# Resonance enhancement under strong injection locking

## Statement

A single-mode slave laser is locked to a master, with locked phase $\phi_0$ (slave minus master). Define

$$z=\kappa\sqrt{S_{\rm inj}/S_0},\qquad c=z\cos\phi_0,\qquad \sigma=z\sin\phi_0 ,$$

where $S_0$ is the locked photon number, $\kappa$ the coupling rate and $S_{\rm inj}$ the injected photon number defined below. For large $|\sigma|$ the response to current modulation has one complex pole pair, which oscillates at the angular frequency $\omega_R$ with

$$\boxed{\;\omega_R^2\simeq\omega_{R0}^2+\Delta\omega_R^2,\qquad \Delta\omega_R=|\sigma|=\left|\Delta\omega-\frac{\alpha}{2}\,g\,\Delta N\right|\;}$$

and one real pole at $s=-p$, which remains at low frequency while $\omega_R$ grows. $\Delta\omega_R$ is the detuning between the master and the carrier-shifted slave cavity. For a Fabry-Perot slave with two equal facets, injected through one of them,

$$\Delta\omega_R\le\frac{\omega_0}{2Q}\sqrt{R_{\rm ext}} .$$

The error of the boxed formula is bounded in step 4.

## Premises and conventions

1. One longitudinal mode carries the field $A e^{i\phi}e^{i\omega_m t}$, where $\omega_m$ is the master frequency and $S=A^2$ the photon number. Spontaneous emission into the mode is omitted.
2. The quantum-dash ensemble is represented by one carrier number $N$, a linear gain with modal differential gain $g$ per carrier, and a constant linewidth enhancement factor $\alpha\ge 0$. Gain compression is omitted.
3. The photon decay rate is $\gamma_p$, the carrier decay rate $\gamma_N$, and the pump rate $J$ (carriers per time). At $N=N_{th}$ the gain equals $\gamma_p$.
4. $\Delta\omega=\omega_m-\omega_0$, where $\omega_0$ is the free-running frequency. The cavity frequency at carrier number $N$ is $\omega_0+\frac{\alpha}{2}g(N-N_{th})$.
5. The facets are lossless and weakly transmitting, so that linear coupled-mode theory applies. The injected beam is matched to the mode.

With a constant injection strength $f$ the equations are

$$\dot A=\tfrac12 g(N-N_{th})A+f\cos\phi,$$
$$\dot\phi=\tfrac{\alpha}{2}g(N-N_{th})-\frac{f}{A}\sin\phi-\Delta\omega,$$
$$\dot N=J-\gamma_N N-\left[\gamma_p+g(N-N_{th})\right]A^2 .$$

## Proof

**Step 1: injection strength.** Let $a$ be the mode amplitude with $|a|^2=S$, and let $|s_{\rm in}|^2$ and $|s_{\rm out}|^2$ be photon fluxes at the injected facet. Consider the exchange through this facet alone, in the frame of the mode, with decay rate $\kappa$ of the photon number. Choose reference planes such that direct reflection gives $-s_{\rm in}$, and write

$$\dot a=-\tfrac{\kappa}{2}a+d\,s_{\rm in},\qquad s_{\rm out}=-s_{\rm in}+q\,a$$

with real positive $d,q$. Conservation requires $d|a|^2/dt=|s_{\rm in}|^2-|s_{\rm out}|^2$, that is

$$-\kappa|a|^2+2d\,{\rm Re}(a^*s_{\rm in})=2q\,{\rm Re}(a^*s_{\rm in})-q^2|a|^2 .$$

Since this holds for all amplitudes, $d=q=\sqrt\kappa$. Hence $f=\sqrt\kappa\,|s_{\rm in}|$. Defining $S_{\rm inj}=|s_{\rm in}|^2/\kappa$ gives $f/A_0=\kappa\sqrt{S_{\rm inj}/S_0}=z$.

Let $R_{\rm ext}$ be the incident power divided by the power that the locked internal field emits through the same facet, direct reflection excluded. The emitted flux is $\kappa S_0$, so $R_{\rm ext}=S_{\rm inj}/S_0$ and $z=\kappa\sqrt{R_{\rm ext}}$.

**Step 2: locked state.** Setting $\dot A=0$ and $\dot\phi=0$, with $\Delta N=N_0-N_{th}$, gives

$$g\,\Delta N=-2c,\qquad \Delta\omega-\tfrac{\alpha}{2}g\,\Delta N=-\sigma .$$

By premise 4 the left side of the second equation is the master frequency minus the shifted cavity frequency. Its modulus is $|\sigma|=\Delta\omega_R$.

Define $\omega_{R0}^2=gS_0(\gamma_p-2c)$. The carrier equation gives $(\gamma_p-2c)S_0=J-\gamma_NN_0$. Without injection and at the same pump, $\gamma_pS_f=J-\gamma_NN_{th}$, where $S_f$ is the free-running photon number. Subtracting and multiplying by $g$ yields

$$\omega_{R0}^2=gS_f\gamma_p+2c\,\gamma_N .$$

The first term is the squared free-running relaxation frequency (undamped value).

**Step 3: linear response.** Let $x=\delta A/A_0$, $\varphi=\delta\phi$, $n=g\,\delta N$ and $\Gamma=\gamma_N+gS_0$. Linearising, and using $g\Delta N=-2c$, gives

$$\dot x=-c\,x-\sigma\varphi+\tfrac12 n,\qquad \dot\varphi=\sigma x-c\,\varphi+\tfrac{\alpha}{2}n,\qquad \dot n=-2\omega_{R0}^2x-\Gamma n+g\,\delta J .$$

For time dependence $e^{st}$ the first two equations give

$$x=\frac n2\,\frac{s+c-\alpha\sigma}{(s+c)^2+\sigma^2}.$$

Inserting this in the third, and using $\delta S/S_0=2x$, gives

$$\frac{\delta S}{S_0\,\delta J}=\frac{g\,(s+c-\alpha\sigma)}{D(s)},$$
$$D(s)=(s+\Gamma)\left[(s+c)^2+\sigma^2\right]+\omega_{R0}^2(s+c-\alpha\sigma).$$

**Step 4: poles.** A real cubic has a real root $s=-p$. Write $p=\Gamma+\delta$. The condition $D(-p)=0$ becomes

$$\delta=\omega_{R0}^2\,\frac{c-p-\alpha\sigma}{(c-p)^2+\sigma^2}.$$

Because $2|c-p||\sigma|\le(c-p)^2+\sigma^2$, it follows that

$$|\delta|\le\delta_m=\left(\alpha+\tfrac12\right)\frac{\omega_{R0}^2}{|\sigma|}.$$

Now factor $D(s)=(s+p)\left[(s+\gamma/2)^2+\omega_R^2\right]$. The coefficient of $s^2$ gives $\gamma=2c+\Gamma-p=2c-\delta$. The coefficient of $s$ gives

$$\omega_R^2=c^2+\sigma^2+2c\Gamma+\omega_{R0}^2-(\Gamma+\delta)(2c-\delta)-\left(c-\tfrac{\delta}{2}\right)^2 .$$

On expansion, the terms $c^2$ and $2c\Gamma$ cancel:

$$\omega_R^2=\omega_{R0}^2+\sigma^2+(\Gamma-c)\,\delta+\tfrac34\delta^2 .$$

The last two terms are at most $|\Gamma-c|\,\delta_m+\frac34\delta_m^2$ in modulus. At fixed $c$, $\Gamma$, $\alpha$ and $\omega_{R0}$ this bound vanishes as $|\sigma|\to\infty$. Then $\omega_R^2-\sigma^2\to\omega_{R0}^2$, which is the boxed result. For sufficiently large $|\sigma|$ the right side is positive, so the two remaining poles $-\gamma/2\pm i\omega_R$ are complex. In the same limit $p\to\Gamma$, so $p/\omega_R\to0$: the real pole is the low-frequency one.

**Step 5: upper bound.** With two equal facets and internal loss rate $\gamma_i\ge0$, $\gamma_p=\gamma_i+2\kappa$. With $Q=\omega_0/\gamma_p$ this means $\kappa\le\gamma_p/2=\omega_0/2Q$. Therefore

$$\Delta\omega_R=z|\sin\phi_0|\le z=\kappa\sqrt{R_{\rm ext}}\le\frac{\omega_0}{2Q}\sqrt{R_{\rm ext}} .\qquad\blacksquare$$

**Consequence for stability.** The pair is damped if $2c>\delta$. At $\phi_0=-\pi/2$, where $c=0$, and for $\alpha|\sigma|>\Gamma$, one has $D(-\Gamma)>0$, while $D\to-\infty$ as $s\to-\infty$. A real root with $\delta>0$ therefore exists, and the other two roots have the positive sum $\delta$. This state is unstable, although $|\sin\phi_0|=1$ there.

## Numerical illustration: quantum-dash Fabry-Perot slave

All inputs are assumed parameters of a model device.

| Assumed parameter | Value |
|---|---|
| free-running wavelength | 1550 nm |
| decay rate per facet, $\kappa$ | 10¹¹ s⁻¹ |
| internal loss rate, $\gamma_i$ | 10¹¹ s⁻¹ |
| carrier decay rate, $\gamma_N$ | 10⁹ s⁻¹ |
| differential gain, $g$ | 10⁴ s⁻¹ |
| free-running photon number, $S_f$ | 4 × 10⁵ |
| $\alpha$ | 4 |
| $R_{\rm ext}$ | 4 |
| $\phi_0$ | −1.4 rad |

1. **Cavity.** $\gamma_p=\gamma_i+2\kappa$ is 3.00 × 10¹¹ s⁻¹, and $Q$ is 4050.
2. **Locked state.** $z$ is 2.00 × 10¹¹ s⁻¹, $c$ is 3.40 × 10¹⁰ s⁻¹ and $|\sigma|$ is 1.97 × 10¹¹ s⁻¹. The required detuning $\Delta\omega/2\pi$ is 9.73 GHz. From step 2, $S_0=(\gamma_pS_f+2c\gamma_N/g)/(\gamma_p-2c)$ is 5.47 × 10⁵.
3. **Resonance.** The free-running relaxation frequency is 5.51 GHz, and $\omega_{R0}/2\pi$ is 5.67 GHz. With $\Delta\omega_R/2\pi$ equal to 31.4 GHz, the boxed formula gives $\omega_R/2\pi$ = 31.9 GHz.
4. **Check against the cubic.** Solving $D(s)=0$ gives a pair at 31.8 GHz, which differs from the boxed formula by 0.26 %. Its damping rate $\gamma$ is 4.22 × 10¹⁰ s⁻¹, positive as stability requires. The real pole lies at $p/2\pi$ = 5.13 GHz, below the resonance.
5. **Bound.** $(\omega_0/2Q)\sqrt{R_{\rm ext}}/2\pi$ is 47.7 GHz, which exceeds $\Delta\omega_R/2\pi$ as required.

The resonance climbs with increasing $R_{\rm ext}$ while the real pole moves to lower frequency, so the two separate further as the injection grows. The plot shows both from the cubic, together with the boxed formula for $\omega_R$, at fixed $\phi_0$ = −1.4 rad and with the other parameters of the table; the detuning follows from the locked state. The boxed formula stays close to the resonance of the cubic over the whole range shown.

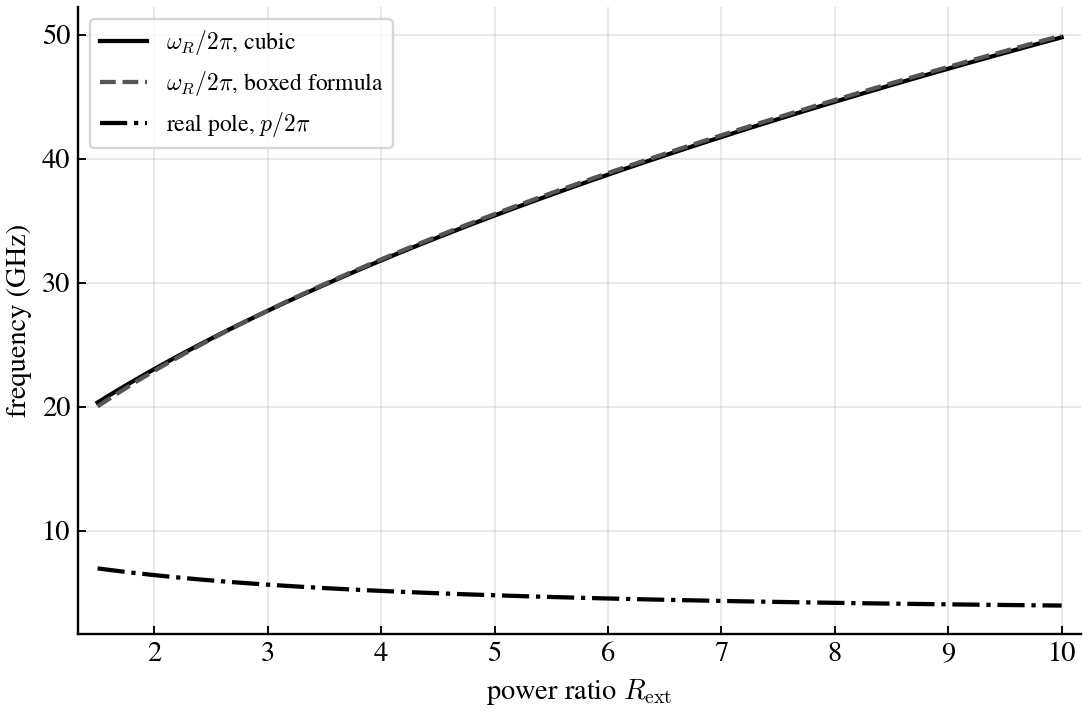

In this model the injection raises the resonance from 5.51 GHz to 31.8 GHz.